Einselection in Zurek's spin-bath model

Student: An electron spin in a quantum dot can be prepared in any superposition. The claim is that a bath of spins singles out two states, up and down along z. All directions look equal to me.

Lecturer: They are equal for the Hilbert space of the electron, but not for the coupling. Take ħ = 1, so each coupling gₖ is an angular frequency, and let

H = σz B, B = Σₖ gₖ σz⁽ᵏ⁾, k = 1 … N.

Here σz acts on the electron and σz⁽ᵏ⁾ on bath spin k, each with eigenvalues ±1. The gₖ are real and nonzero. At t = 0 the electron is in a|↑⟩ + b|↓⟩ with |a|² + |b|² = 1, uncorrelated with the bath. Bath spin k has polarisation zₖ = ⟨σz⁽ᵏ⁾⟩, so it is up with probability pₖ = (1 + zₖ)/2 and down with probability qₖ = (1 − zₖ)/2.

I call an electron state a pointer state if it stays pure under H for every initial bath state. The claims are:

(A) The pointer states are |↑⟩ and |↓⟩, and the coherence ρ↑↓ = ⟨↑|ρ|↓⟩ evolves as ρ↑↓(t) = ab* r(t), with
|r(t)|² = Πₖ [1 − (1 − zₖ²) sin²(2gₖt)].

(B) To leading order in t in the exponent,
|r(t)| ≈ exp[−2t² Σₖ (1 − zₖ²) gₖ²].

(C) The mean of |r|² over infinite time is 2^(−N) Πₖ (1 + zₖ²), provided that no sum Σₖ nₖgₖ with nₖ ∈ {−1, 0, 1}, not all zero, vanishes.

FIRST DERIVATION: BRANCHES AND THEIR OVERLAP

Student: Start with state vectors, then. What does the bath do?

Lecturer: Let each bath spin start in αₖ|↑⟩ + βₖ|↓⟩, with |αₖ|² = pₖ and |βₖ|² = qₖ. If the electron is up, the Hamiltonian acting on the bath is +B. If it is down, it is −B. By linearity the joint state is

a|↑⟩|E↑(t)⟩ + b|↓⟩|E↓(t)⟩,
|E↑(t)⟩ = ⊗ₖ (αₖ exp(−igₖt)|↑⟩ + βₖ exp(+igₖt)|↓⟩),
|E↓(t)⟩ = |E↑(−t)⟩.

The partial trace over the bath gives ρ↑↓(t) = ab*⟨E↓(t)|E↑(t)⟩, so

r(t) = Πₖ [pₖ exp(−2igₖt) + qₖ exp(2igₖt)] = Πₖ [cos(2gₖt) − i zₖ sin(2gₖt)].

The squared modulus of one factor is cos²(2gₖt) + zₖ² sin²(2gₖt) = 1 − (1 − zₖ²) sin²(2gₖt). The product over k is the formula in (A).

Student: That gives me a shrinking off-diagonal element. In another basis, other elements are off-diagonal. Why does this single out z?

Lecturer: Use a quantity that does not depend on the basis, the purity. The diagonal elements stay |a|² and |b|², hence

Tr ρ² = |a|⁴ + |b|⁴ + 2|a|²|b|²|r|² = 1 − 2|a|²|b|²(1 − |r|²).

For a = 0 or b = 0 this equals 1. The same holds for any initial bath state, because an electron in |↑⟩ or |↓⟩ then factors out of the evolution. If ab ≠ 0, choose a bath with |zₖ| < 1 for some k. Then |r| < 1 whenever sin(2gₖt) ≠ 0 for that k, and the purity drops below 1. So |↑⟩ and |↓⟩, up to a phase, are the pointer states.

Student: I can defeat that. Polarise every bath spin completely, and |r| stays 1.

Lecturer: Yes: with all |zₖ| = 1 the bath is in an eigenstate of B, and r is a pure phase. That superposition survives in that bath. It fails the definition, which demands purity for every initial bath state.

Student: And the short-time law?

Lecturer: Take the logarithm of the product and expand it:

ln|r| = ½ Σₖ ln[1 − (1 − zₖ²) sin²(2gₖt)] = −2t² Σₖ (1 − zₖ²) gₖ² + O(t⁴).

That is (B). For the long-time mean, rewrite each factor of |r|² as

(1 + zₖ²)/2 + [(1 − zₖ²)/2] cos(4gₖt).

Multiply out. Apart from the constant term, each term contains a product of cosines over some nonempty set of spins. Such a product is an average, over all choices of signs, of cos[4t Σ(±gₖ)]. Under the condition in (C) none of these frequencies vanishes, so each cosine has zero time mean. The constant term remains: Πₖ (1 + zₖ²)/2.

SECOND DERIVATION: THE DISTRIBUTION OF A CONSERVED FIELD

Student: I distrust the branches. Can you get there without giving the bath a state vector?

Lecturer: Work in the Heisenberg picture. Put S = |↓⟩⟨↑|, so that ρ↑↓ = ⟨S⟩. From [σz, S] = −2S,

dS/dt = i[H, S] = −2iBS.

B commutes with H and is therefore constant in time. It also commutes with S, so S(t) = exp(−2iBt) S(0). The initial state is uncorrelated, which gives

r(t) = ⟨exp(−2iBt)⟩ = Σ_b P(b) exp(−2ibt).

P(b) is the probability of the value b of B in the initial bath state. The coherence factor is the characteristic function of a random, static field.

Student: You still have to multiply complex factors to find |r|².

Lecturer: Take two independent copies of the field instead, B and B′, with the same distribution. Then

|r(t)|² = ⟨exp[−2i(B − B′)t]⟩.

Let the bath spins be statistically independent. Spin k contributes to B − B′ the value 0 with probability pₖ² + qₖ², and the values +2gₖ and −2gₖ with probability pₖqₖ each. Its factor is

pₖ² + qₖ² + 2pₖqₖ cos(4gₖt) = 1 − 4pₖqₖ sin²(2gₖt),

and 4pₖqₖ = 1 − zₖ². This is (A) again. The pointer property follows too: the projectors |↑⟩⟨↑| and |↓⟩⟨↓| commute with H, so an electron prepared in either state stays there. For a superposition, take a bath with |zₖ| < 1 for some k. Its factor is then below 1 whenever sin(2gₖt) ≠ 0, so at these times ρ↑↓ is reduced in modulus at fixed populations, and the purity is below 1.

Student: Where does the Gaussian come from in this picture?

Lecturer: From the variance. The cumulant expansion reads

ln r(t) = −2i⟨B⟩t − 2t² Var B + O(t³).

The t³ term is imaginary and changes the phase of r, not its modulus. For independent spins the variances add. One spin gives gₖ² − (gₖzₖ)², so Var B = Σₖ (1 − zₖ²) gₖ², which is (B).

For the long-time mean, write |r|² as a double sum over b and b′ with phases exp[−2i(b − b′)t]. The terms with b ≠ b′ average to zero, leaving

mean of |r|² = Σ_b P(b)².

This is the probability that two independent readings of the field agree. Two different bath strings give the same b when Σₖ nₖgₖ = 0 for some nₖ ∈ {−1, 0, 1}, not all zero. The condition in (C) excludes this. Each string then has its own b, and the sum over strings factorises into Πₖ (pₖ² + qₖ²) = Πₖ (1 + zₖ²)/2.

WHAT EACH ROUTE ASSUMES

Student: Which of the two needs less?

Lecturer: Both assume the stated H, with no further term for the electron or the bath, and an electron initially uncorrelated with the bath. Both need the condition on the gₖ for (C).

The first route also assumes that the bath starts in a pure product vector. It uses the partial trace to turn the overlap of two bath vectors into a coherence.

The second route accepts a mixed bath state. Its formula r = ⟨exp(−2iBt)⟩ needs the distribution of B alone. Statistical independence of the values of σz⁽ᵏ⁾ enters afterwards, to obtain the products and the sum of variances. Coherences between different bath strings drop out.

Student: Then has either route solved the measurement problem?

Lecturer: Neither selects an outcome. The populations |a|² and |b|² are both constant, and for a pure initial bath the joint state remains a superposition of two branches. What the derivations give is the preferred basis and the loss of interference within the electron's reduced state.

A MODEL DOT

Student: Put in numbers for a dot.

Lecturer: Take a model quantum dot with N = 1000000 bath spins-½, all with zₖ = 0. I assume positive couplings whose sum, as an energy ħΣₖgₖ, is 0.02 meV. Their mean is ḡ. I also assume a relative standard deviation s = 0.5, and no coupling above 3 ḡ. Then Σₖgₖ² = Nḡ²(1 + s²), and the Gaussian in (B) falls to 1/e at

τ = 1/[ḡ√(2N(1 + s²))] = 20.8 ns.

Student: Objection. (B) is a short-time law, and at 1/e the coherence has changed a lot.

Lecturer: What has to be small is each angle θₖ = 2gₖτ. For zₖ = 0 we have −ln|r| = −Σₖ ln cos θₖ. The power series of −ln cos θ has nonnegative coefficients and begins with θ²/2. Hence (−ln cos θ − θ²/2)/θ⁴ grows with θ on 0 < θ ≤ 1, up to 0.116 at θ = 1, which is below 1/8. At τ we have Σₖθₖ² = 2. Therefore −ln|r(τ)| exceeds 1 by at most

(1/8) Σₖθₖ⁴ ≤ θmax²/4 = 3.6 × 10⁻⁶,

where θmax = 3 × 2ḡτ bounds every angle.

Student: And afterwards? A finite bath must return.

Lecturer: It does: r is a finite sum of oscillations, hence almost periodic, and comes arbitrarily close to r(0) = 1 again. But if the couplings also satisfy the condition in (C), the mean of |r|² is 2^(−N) = 10^(−M) with M = 3.01 × 10⁵. The long-run fraction of time with |r| ≥ 1/10 is then at most 10^(2−M), by Markov's inequality.

Student: Suppose I make all couplings equal to ḡ.

Lecturer: Then the condition in (C) fails, since g₁ − g₂ = 0. Now |r| = |cos(2ḡt)|^N, which returns to 1 at t = π/(2ḡ) = 5.17 × 10⁻⁵ s. The mean of |r|² becomes the binomial coefficient C(2N, N) divided by 4^N. By Stirling's formula this is 1/√(πN) to leading order, or 5.64 × 10⁻⁴. Many bath strings now share one value of the field, so two readings agree far more often.

The scaled time ḡt is varied in the plot for two small baths, each with N = 6, all zₖ = 0 and the same mean coupling ḡ; the couplings are all equal in one bath and proportional to the square roots of the first six primes in the other. Both coherences first fall almost together. With equal couplings |r| returns to 1 at ḡt = π/2, while with unequal ones it stays close to zero through that revival.

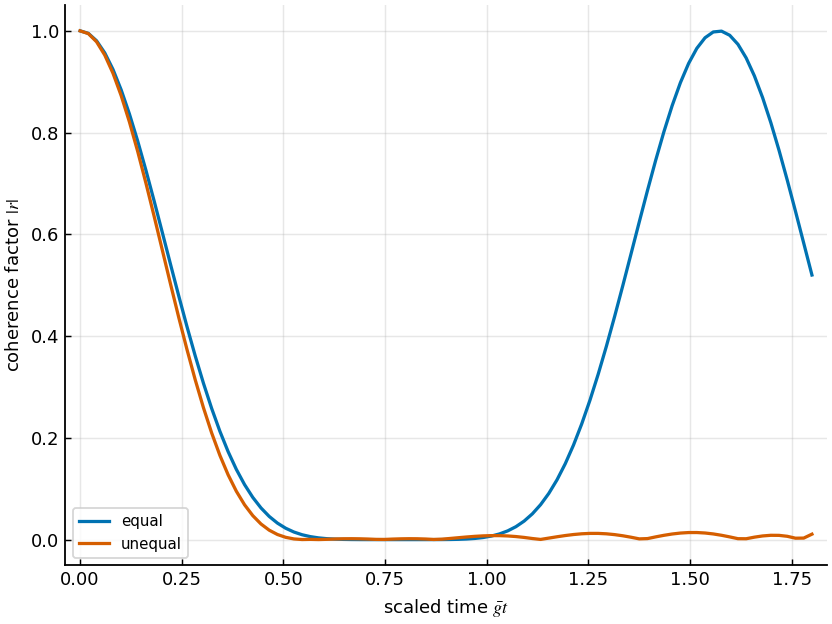

